## Appendix: How the leakage suppression of a low-work-function upper gate responds to bias, oxide and band bending

### Premises and result

A recessed wordline of a DRAM access transistor is modelled as two stacked metals at one common voltage $V_G$. The upper metal faces the n-type storage-node region through an oxide of thickness $t$; this overlap is where the gate-induced leakage arises. The overlap is planar, the oxide and its interfaces carry no charge, and the node is at voltage $V_N$. All fields below are magnitudes, and $q$ is the positive elementary charge.

Let $\Phi_M$ be the work function of the upper gate and $\Phi_S$ that of the neutral node region. The electrostatic potential drop from the neutral node region to the gate is

$$V_N-V_G+\frac{\Phi_M-\Phi_S}{q}=\psi+E_{ox}t ,$$

where $\psi$ is the upward band bending in the semiconductor, expressed as a positive voltage, and $E_{ox}$ is the oxide field. Continuity of the displacement, $\varepsilon_{ox}E_{ox}=\varepsilon_sE$, gives the surface field $E$ in the semiconductor:

$$E=\frac{U}{T},\qquad U=V_N-V_G+\frac{\Phi_M-\Phi_S}{q}-\psi,\qquad T=t\,\frac{\varepsilon_s}{\varepsilon_{ox}} .$$

Now the work function of the upper gate is lowered by $\Delta\Phi>0$ while $\psi$ keeps its value. With $\delta=\Delta\Phi/q$, index 1 for the original gate and index 2 for the lowered one,

$$U_2=U_1-\delta,\qquad E_2=E_1-\frac{\Delta\Phi}{qT}.$$

The leakage density is taken to follow the tunnelling law $J=A\,E^{p}e^{-B/E}$, with positive $A$, $p$ and $B$ that are the same for both gates. The law is applied where $\psi$ exceeds the band gap divided by $q$, so that valence and conduction bands overlap in energy, and where $E_2>0$, which requires $\delta<U_1$. Division of the two leakage densities gives

$$\frac{J_2}{J_1}=\left(\frac{E_2}{E_1}\right)^{p}\exp\!\left[-B\left(\frac1{E_2}-\frac1{E_1}\right)\right].$$

It is convenient to use the logarithmic suppression $S=\ln(J_1/J_2)$. A larger $S$ means a smaller ratio $J_2/J_1$. In terms of voltages,

$$S=p\ln\frac{U_1}{U_2}+K,\qquad K=\frac{BT\,\delta}{U_1U_2}.$$

In terms of fields, $S$ is an area under the logarithmic slope of the tunnelling law:

$$S=\int_{E_2}^{E_1}g(E)\,dE,\qquad g(E)=\frac{d\ln J}{dE}=\frac pE+\frac B{E^2}.$$

The slope $g$ falls as $E$ rises. A given field reduction therefore suppresses more when it takes place at lower fields.

### Reference case

The oxide is 4 nm thick, the wordline off level is −0.3 V, the node stores 1.2 V, and the work function is lowered by 0.2 eV. The model has these assumed parameters:

- work-function difference $\Phi_M-\Phi_S$ = 0.6 eV before the lowering;
- band bending $\psi$ = 1.3 V and band gap 1.1 eV;
- relative permittivities $\varepsilon_s$ = 12 and $\varepsilon_{ox}$ = 4;
- tunnelling parameters $p$ = 2 and $B$ = 2 V/nm.

They give $T$ = 12 nm, $U_1$ = 0.800 V and $U_2$ = 0.600 V. The field falls from 0.0667 to 0.0500 V/nm. The power-law part of $S$ is 0.575 and the exponential part is $K$ = 10, so that $S$ = 10.6 and $J_2/J_1$ = 2.55 × 10⁻⁵.

### The question

Starting each time from the reference case, one condition is changed. Does the lower work function then suppress the leakage more or less, and by how much?

- **(a)** The wordline off level is moved to −0.5 V.
- **(b)** The work function is lowered by 0.1 eV instead of 0.2 eV.
- **(c)** The oxide is made 5 nm thick, with all voltages kept.
- **(d)** The oxide is made 5 nm thick, and the off level is readjusted so that $E_1$ is kept.
- **(e)** The band bending is no longer fixed, but follows the field in a uniformly doped, depleted node region.

Changes (a) to (d) keep $\psi$ fixed. Primes mark quantities after a change.

### Prediction by reasoning

**(a) More negative off level: weaker suppression.** Both $U_1$ and $U_2$ rise by the same voltage. The interval from $E_2$ to $E_1$ keeps its width and moves to higher fields, where $g$ is smaller, so $S$ falls. For the size, note that the off level moves by exactly $\delta$. Hence $U_2'=U_1$ and $U_1'=U_1+\delta$, and

$$\frac{K'}{K}=\frac{U_1U_2}{U_1'U_2'}=\frac{U_2}{U_1+\delta},$$

which is 0.600. The equality $U_2'=U_1$ also fixes the leakage itself: the lowered gate at the new off level leaks as much as the original gate did at the old one.

**(b) Half the lowering: less than half the suppression.** The field interval keeps its upper end and loses its lower half. The lost half is the one with the larger $g$, so $S'<S/2$. The exponential part changes by

$$\frac{K'}{K}=\frac12\,\frac{U_2}{U_1-\delta/2},$$

which is 0.429.

**(c) Thicker oxide at kept voltages: stronger suppression.** The field reduction $\delta/T$ becomes smaller, which by itself would suggest a weaker effect. But $E_1$ and $E_2$ both scale as $1/T$, and the interval moves to lower fields. In the voltage form of $S$ the logarithm is unchanged, since $U_1$ and $U_2$ are unchanged, while $K$ is proportional to $T$. Thus $K'/K=t'/t$, and the leakage ratio is multiplied by

$$\exp\!\left[-K\left(\frac{t'}t-1\right)\right],$$

which is 0.0821.

**(d) Thicker oxide at kept initial field: weaker suppression.** The upper end $E_1$ of the interval stays in place and the width $\delta/T$ shrinks. The new interval is part of the old one, so $S$ falls. Keeping $E_1$ requires $U_1'=U_1t'/t$, hence

$$\frac{K'}{K}=\frac{U_2}{U_1t'/t-\delta},$$

which is 0.750. The sign is opposite to that of (c), although the oxide is the same.

**(e) Band bending that follows the field: weaker suppression.** Let the node region have a uniform density $N_D$ of ionised donors and no holes at the surface. In the depletion approximation the field falls linearly to zero over the width $W=\varepsilon_s\varepsilon_0E/(qN_D)$, so that $\psi=EW/2$ is proportional to $E^2$. Choose $N_D$ such that the original gate has the same field $E_1$ and the same band bending, now called $\psi_0$, as in the reference case. Then $\psi=\psi_0(E/E_1)^2$. With $y=E_2'/E_1$, the potential balance after the lowering is

$$U_1y+\psi_0y^2=U_1+\psi_0-\delta
\quad\Longrightarrow\quad
1-y=\frac{\delta}{U_1+(1+y)\psi_0}.$$

At fixed band bending the relative field reduction is $\delta/U_1$. Here it is smaller, because part of $\delta$ is taken up by a decrease of $\psi$. The interval again keeps its upper end and shrinks, so $S$ falls. Insertion of $1-y$ into $K'=(B/E_1)(1-y)/y$ gives

$$\frac{K'}{K}=\frac{U_2}{U_2+(1+y)\psi_0}.$$

Since $0<y<1$, this factor lies between 0.188 and 0.316, before the quadratic equation is solved.

### Calculation

For (a) to (d), the changed values are inserted into $E=U/T$ and then into the leakage ratio. In (d) the off level that keeps $E_1$ is

$$V_G'=V_G-U_1\left(\frac{t'}t-1\right),$$

which is -0.5 V. For (e), the positive root of the quadratic equation is

$$y=\frac{-U_1+\sqrt{U_1^2+4\psi_0(U_1+\psi_0-\delta)}}{2\psi_0},$$

with the value 0.940. The donor density that reproduces the reference field and band bending is

$$N_D=\frac{\varepsilon_s\varepsilon_0E_1^2}{2q\psi_0},$$

or 1.13 × 10¹⁸ cm$^{-3}$. The depletion width before the lowering is 39 nm, and the node region is taken to be deeper than this. After the lowering the band bending is 1.15 V, which still exceeds the assumed gap divided by $q$.

| Case | $E_1$ (V/nm) | $E_2$ (V/nm) | $S$ | $S'/S$ | $J_2/J_1$ |
|---|---|---|---|---|---|
| Reference | 0.0667 | 0.0500 | 10.6 | 1 | 2.55 × 10⁻⁵ |
| (a) off level −0.5 V | 0.0833 | 0.0667 | 6.45 | 0.610 | 0.00159 |
| (b) lowering 0.1 eV | 0.0667 | 0.0583 | 4.55 | 0.431 | 0.0105 |
| (c) oxide 5 nm, voltages kept | 0.0533 | 0.0400 | 13.1 | 1.24 | 2.10 × 10⁻⁶ |
| (d) oxide 5 nm, $E_1$ kept | 0.0667 | 0.0533 | 7.95 | 0.751 | 3.54 × 10⁻⁴ |
| (e) band bending follows field | 0.0667 | 0.0627 | 2.05 | 0.193 | 0.129 |

Each row compares the two gates under that row's conditions. All five signs agree with the reasoning. The factors $S'/S$ differ from the predicted $K'/K$ because $S$ also contains the power-law part.

Every curve of $S$ against the work-function reduction $\Delta\Phi$ bends upwards, so that each further step of the lowering suppresses more than the one before. The oxide is 4 nm thick, or 5 nm in (c) and (d), the off level is −0.3 V, or −0.5 V in (a) and (d), and all other parameters keep their reference values. The order of the curves stays the same over the whole range shown, and case (b) is read from the reference curve at the vertical line.

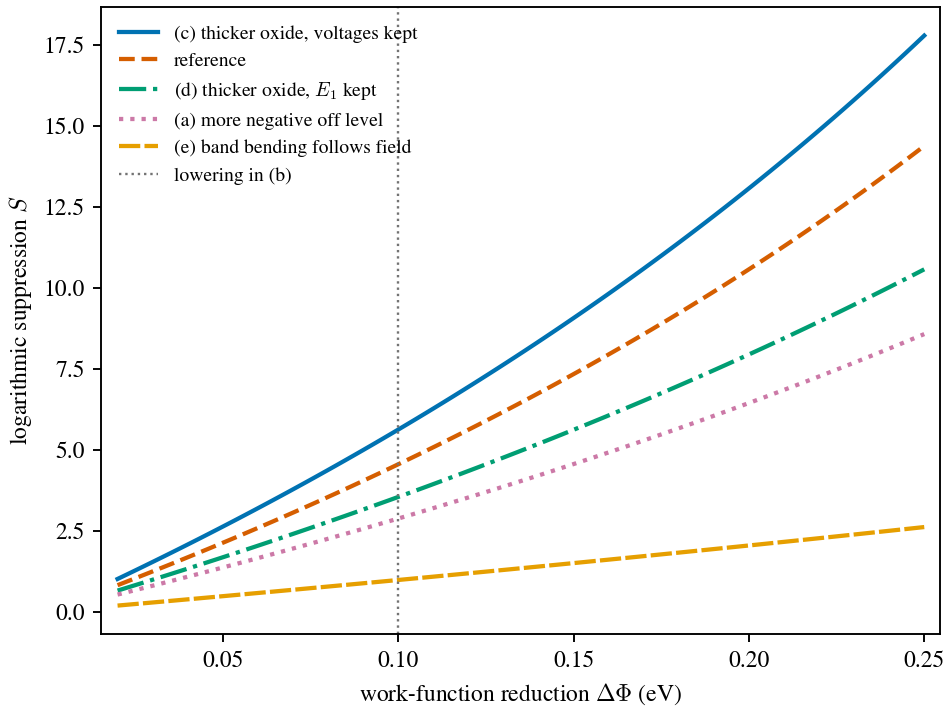

### Consequences

**Ratio and leakage are separate answers.** In (a) the ratio $J_2/J_1$ rises to 0.00159, but the leakage of the lowered gate rises further, from 2.55 × 10⁻⁵ of the reference $J_1$ to the whole of it. A work-function reduction $\Delta\Phi$ and an off-level change of $-\Delta\Phi/q$ cancel in $U$, and therefore in $J$. In (c) the leakage of the lowered gate falls to 7.42 × 10⁻¹⁰ of the reference $J_1$, because the thicker oxide reduces the field of both gates.

**The effect of oxide thickness depends on what is held.** The off level required in (d) equals the one in (a). Change (d) is therefore (a) and (c) carried out together, and their factors for $K$ multiply: 0.600 from the off level times 1.25 from the oxide gives 0.750. The loss from the more negative off level outweighs the gain from the thicker oxide.

**The band-bending premise has the largest influence among the five changes.** Suppression decreases in the order (c), reference, (d), (a), (b), (e). With the same initial field and the same work-function reduction, the ratio $J_2/J_1$ is 2.55 × 10⁻⁵ at fixed band bending and 0.129 when the band bending follows the field. In this model the premise about $\psi$ must therefore be settled before a work-function reduction is translated into a leakage ratio.